# How do I get Dill's C and the quantum yield of a DNQ ester from absorbance and bleaching data?

I want to characterise a resist containing a diazonaphthoquinone (DNQ) sulfonate ester at $\lambda$ = 365 nm. My values are made up for the exercise and rounded like readings. The ± entries are independent standard uncertainties, and the lengths and wavelength count as error-free.

| Quantity | Value |
|---|---|
| Concentration of DNQ groups in solution, $c_s$ | 0.100 ± 0.001 mmol/L |
| Cell length, $\ell$ | 1.000 cm |
| Decadic absorbance of the unexposed solution, solvent subtracted, $D$ | 0.780 ± 0.005 |
| Film thickness, $d$ | 1.00 µm |
| Film transmittance before exposure, $T_0$ | 0.400 ± 0.004 |
| Transmittance after full bleaching, $T_\infty$ | 0.940 ± 0.004 |
| Initial slope of transmittance against incident dose, $s$ | 3.0 ± 0.1 cm²/J |

The dose meter has a separate calibration uncertainty of 3 %.

How is $C$ related to the molar absorptivity $\varepsilon$ and the quantum yield $\phi$, and how well do these data fix them? Could I skip the solution measurement and take $\varepsilon$ from Dill's $A$?

## Answer

The solution gives $\varepsilon$, the film gives $C$, and their ratio gives $\phi$.

**Premises**

Monochromatic light crosses a film of constant thickness at normal incidence, without reflection or scattering, and the substrate is transparent. The DNQ groups are immobile, initially uniform and independent, with the same absorption cross section $\sigma$ in film and solution. A group that absorbs one photon turns into a photostable product with constant probability $\phi$. The resin's absorption is constant. The inferred values belong to this model.

**From absorptivity to C**

The Beer–Lambert law can be written per mole or per group, $10^{-\varepsilon c_s\ell}=e^{-\sigma N_Ac_s\ell}$, so

$$\sigma=\frac{\ln(10)\,\varepsilon}{N_A}.$$

At local intensity $I$ the photon flux is $I\lambda/(hc)$, with $c$ the speed of light. The unconverted fraction $M$ therefore obeys

$$\frac{\partial M}{\partial t}=-\phi\sigma\frac{\lambda}{hc}IM\equiv-CIM,$$

which defines $C$ and gives

$$\boxed{C=\frac{\ln(10)\,\phi\,\varepsilon\lambda}{N_Ahc}}\tag{1}$$

in coherent units. With $\varepsilon$ in L/(mol cm) and $\lambda/(hc)$ in 1/J, multiply the right side by $10^3$ cm³/L to obtain $C$ in cm²/J.

**From the film to C**

Let $c_0$ be the initial DNQ concentration in the film, $\varepsilon_P$ the product's molar absorptivity and $\alpha_R$ the resin's absorption coefficient. Adding the three absorbers gives $\partial I/\partial z=-(AM+B)I$ at depth $z$, where

$$A=\ln(10)(\varepsilon-\varepsilon_P)c_0,\qquad B=\ln(10)\,\varepsilon_Pc_0+\alpha_R.\tag{2}$$

After an incident dose $E$ (energy per area) the transmittance is

$$T(E)=\exp\left[-\int_0^d(AM+B)\,dz\right].$$

The limits $M=1$ and $M=0$ fix two optical depths,

$$L\equiv(A+B)d=-\ln T_0,\qquad a\equiv Ad=\ln\frac{T_\infty}{T_0}.$$

At the start of exposure the intensity falls as $e^{-(A+B)z}$, so $\partial M/\partial E=-Ce^{-(A+B)z}$. Differentiating $T(E)$ at $E=0$ then gives

$$s=T_0AC\int_0^d e^{-(A+B)z}\,dz=C\,\frac aL\,T_0(1-T_0).$$

Solving for $C$ and using (1) completes the inversion:

$$C=\frac{sL}{aT_0(1-T_0)},\qquad \varepsilon=\frac{D}{c_s\ell},\qquad \phi=\frac{N_Ahc}{\ln(10)\,\lambda}\,\frac{C}{\varepsilon}.\tag{3}$$

Neither $d$ nor $c_0$ is needed for $\phi$.

Your data give $L$ = 0.916, $a$ = 0.854 and $\sigma$ = 2.98 × 10⁻¹⁷ cm². With $\phi=1$, equation (1) would give 54.8 cm²/J. The film gives $C$ = 13.4 cm²/J, so $\phi$ = 0.245.

**How the errors carry through**

Work to first order in the errors. Write the true dose as $k$ times the meter reading, with nominal $k=1$. This replaces $s$ by $s/k$ and leaves the transmittances unchanged.

Both optical depths contain $T_0$:

$$\delta L=-\frac{\delta T_0}{T_0},\qquad \delta a=\frac{\delta T_\infty}{T_\infty}-\frac{\delta T_0}{T_0}.$$

Their errors are thus correlated, and the terms in $\delta T_0$ must be collected before squaring. Logarithmic differentiation of (3) gives

$$\frac{\delta C}{C}=\frac{\delta s}{s}-\delta k+g_0\,\delta T_0+g_\infty\,\delta T_\infty,$$

$$g_0=\frac1{T_0}\left(\frac1a-\frac1L-\frac{1-2T_0}{1-T_0}\right),\qquad g_\infty=-\frac1{aT_\infty},$$

$$\frac{\delta\phi}{\phi}=\frac{\delta C}{C}-\frac{\delta D}{D}+\frac{\delta c_s}{c_s}.$$

Here $g_0$ = −0.636 and $g_\infty$ = −1.25. Raising each input by one standard uncertainty shifts $\phi$ as follows:

| Input | Shift of $\phi$ (%) |
|---|---|
| $s$ | 3.33 |
| $k$ | -3.00 |
| $T_0$ | -0.25 |
| $T_\infty$ | -0.50 |
| $D$ | -0.64 |
| $c_s$ | 1.00 |

These errors are independent and add in quadrature: the first four for $C$, the last two for $\varepsilon$, and all six for $\phi$. With $\delta A=\delta a/d$ and $\delta B=-\delta T_\infty/(T_\infty d)$, the results are

| Parameter | Inferred value |
|---|---|
| $A$ | 0.854 ± 0.011 µm⁻¹ |
| $B$ | 0.062 ± 0.004 µm⁻¹ |
| $C$ | 13.4 ± 0.6 cm²/J |
| $\varepsilon$ | 7800 ± 93 L/(mol cm) |
| $\phi$ | 0.245 ± 0.011 |

The relative uncertainty of $\phi$ is 4.7 %, and the slope and dose calibration together supply 92 % of its variance. Removing the slope error entirely would still leave 3.3 %, mostly from the dose meter.

The relative uncertainty of $\phi$ levels off as the slope uncertainty shrinks, at a floor that depends on the dose calibration. The curves are for your meter's 3 %, for 1 % and for an error-free meter, with all other readings and uncertainties held at your values. An error-free meter alone would still leave 3.6 % at your slope uncertainty of 0.1 cm²/J, so both must improve to approach the 1.3 % set by the transmittances and the solution data.

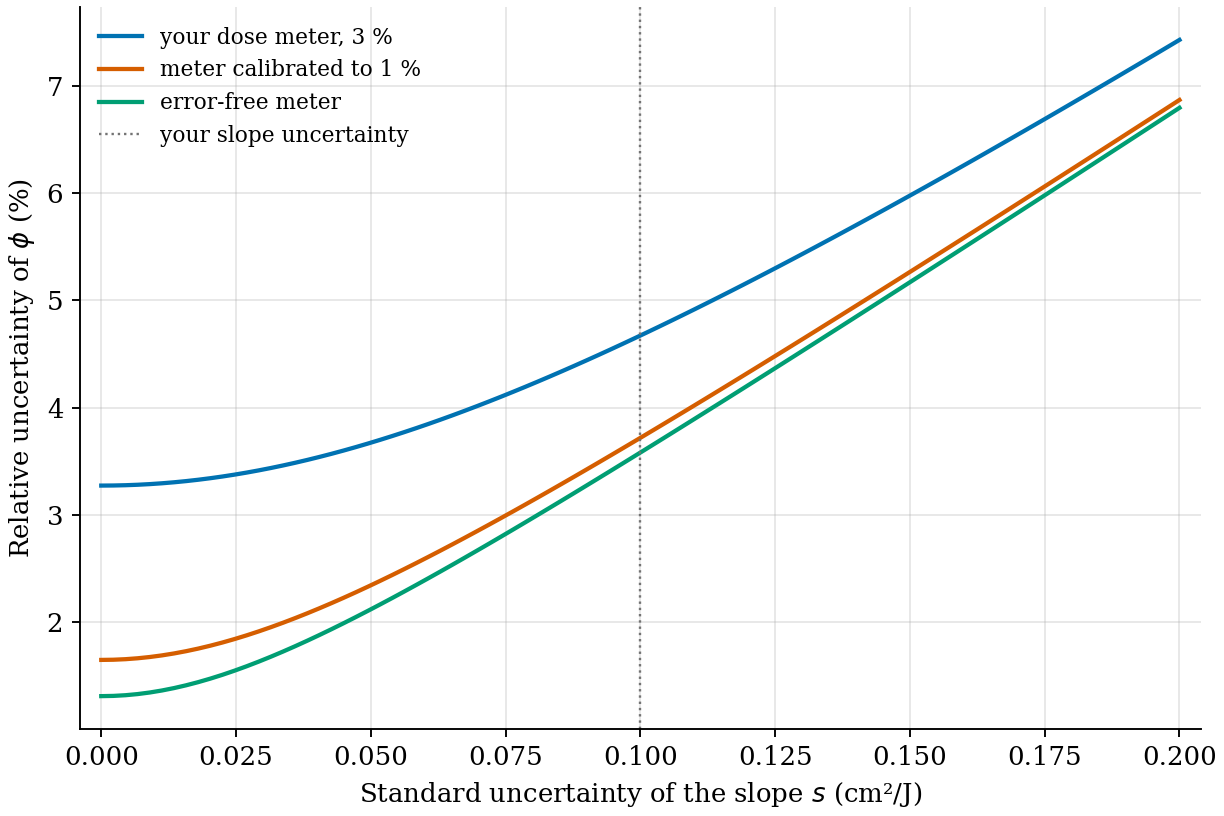

**Can A replace the solution measurement?**

By (2), $A/[\ln(10)c_0]$ equals $\varepsilon-\varepsilon_P$. Even with $c_0$ known, using this in place of $\varepsilon$ gives an apparent yield $\phi_A$ with

$$\frac{\phi_A}{\phi}=\frac{\varepsilon}{\varepsilon-\varepsilon_P}=1+\frac{B-\alpha_R}{A}.$$

Since $0\le\alpha_R\le B$, this ratio lies between 1 and $1+B/A$ = 1.07. The shortcut is correct for a transparent product and otherwise overestimates your quantum yield by up to 7.2 %.